# The sphere average bends the wrong way

Exact exchange for a model lattice of H₂ molecules: fixed Hartree–Fock orbitals in a small basis, overlap between neighbours neglected. The reciprocal-space sum needs a substitute for its infinite $q=0$ term, which lowers the energy per molecule by $w/L$ (hartree, $L$ in bohr). Averaging $1/q^2$ over a sphere of one mesh point's volume should, I thought, leave only a second-order midpoint error, $1/L^2$. So why is yellow in (a) nearly flat at the left, and then well above the grey guide?

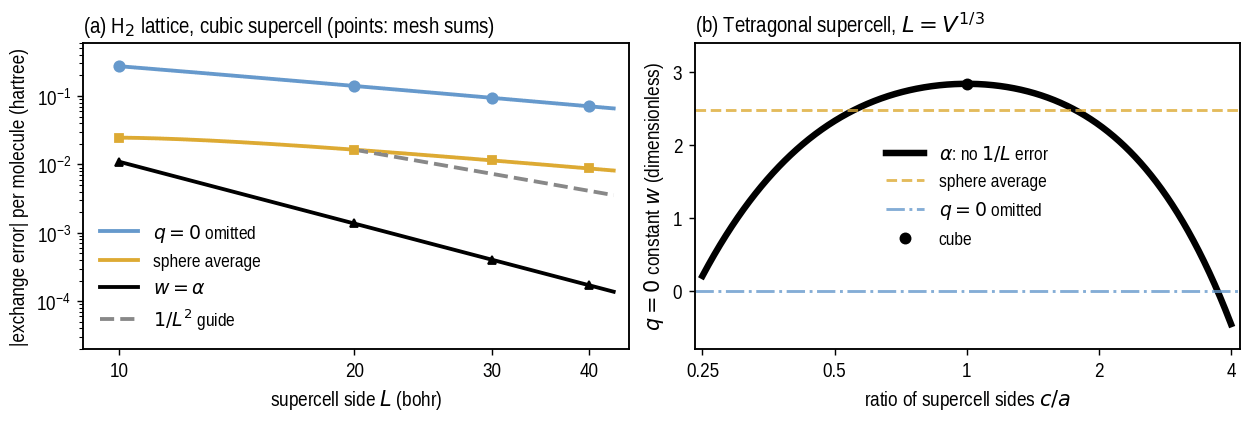

## Quick sum at $L=10$

Yellow and black differ only in $w$. In (b), the cube's dot lies about $2.84-2.48=0.36$ above the yellow line, so at $L=10$ the sphere energy must lie $0.36/10=0.036$ hartree above the black one.

Panel (a) shows only magnitudes. The black triangle reads 0.011, so the sphere error is either

- $0.036+0.011=0.047$, or
- $0.036-0.011=0.025$.

The yellow square sits at 0.025. The black error is therefore negative: that energy is too low. The flat start is a cancellation, not good convergence. Black falls as $1/L^3$, so the cancellation fades. At $L=40$ the gap alone gives $0.36/40=0.009$, almost the whole yellow error. What survives is $1/L$.

My midpoint argument fails because refining the mesh also pulls the neighbouring cells towards $q=0$. The relative variation of $1/q^2$ across each of them never shrinks, so their errors scale as $1/L$ too.

## A trap in (b)

Stretch the supercell to $c/a\approx1.8$ and black crosses yellow: the sphere's $1/L$ error vanishes. Near 3.7, simply omitting $q=0$ does equally well. Neither is a cure, since the sphere's constant doesn't know the cell's shape and $\alpha$ does. A convergence test in one lucky cell would have misled me.